The two panels share a vertical axis, so a height found in one can be carried into the other. The chart describes a model crystal: identical, isotropic point dipoles on a simple tetragonal lattice with edges $a,a,c$. The field acting on each dipole is $E_{\rm loc}=E_{\rm mac}+4\pi LP$ (Gaussian units), with $E_{\rm mac}$ the macroscopic field and $P$ the polarization. Geometry sets $L$; polarizability $\alpha$ per cell volume $v$ selects the curve in (b).

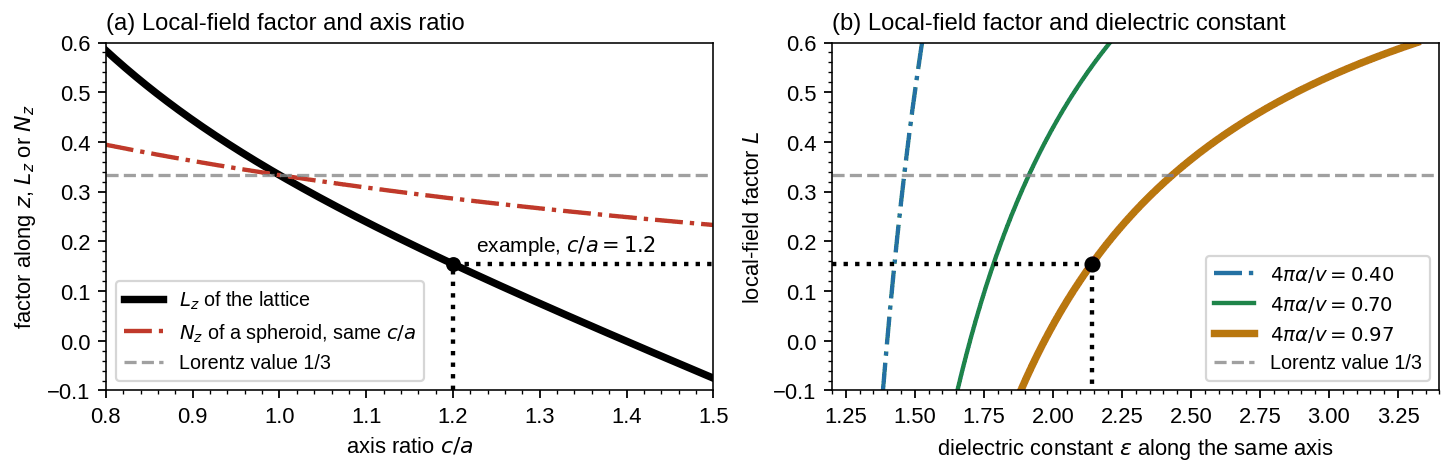

**1. Follow the dotted path.** In (a), go up from the chosen $c/a$ to the black curve, then across to the orange curve in (b) and down to $\varepsilon_z$. The red curve plays no part here: it describes the shape of a sample, not the lattice.

**2. Get the other axis for free.** The three factors add up to 1, and the two short axes are equivalent, so $L_x=(1-L_z)/2$. The marked height is about 0.15, which makes $L_x$ about 0.42. Enter (b) at that height and stay on orange. You land about 0.5 to the right of the marked point. Isotropic particles have produced an anisotropic crystal, less polarizable along its stretched axis.

**3. Check the curves at $L=0$.** There the local and macroscopic fields are equal, and $\varepsilon=1+x$ with $x=4\pi\alpha/v$. Each curve should cross that height at 1 plus its label. Away from zero, the feedback of the neighbours bends the curves:

$$\varepsilon=1+\frac{x}{1-xL}.$$

**4. Now run it backwards.** A lattice with $x=0.70$ has $\varepsilon_z=2.00$. Is its cell stretched or squashed along $z$, what is $c/a$, and what is $\varepsilon_x$?

Start on the horizontal axis of (b), go up to green, and carry the height left to the black curve. The side of the dashed line on which you arrive already answers the first question. For $\varepsilon_x$, convert the height as in step 2 and return to green.

*Check:* the height is $L_z=1/0.70-1/1.00\approx0.43$, and $\varepsilon_x$ should come out near 1.87.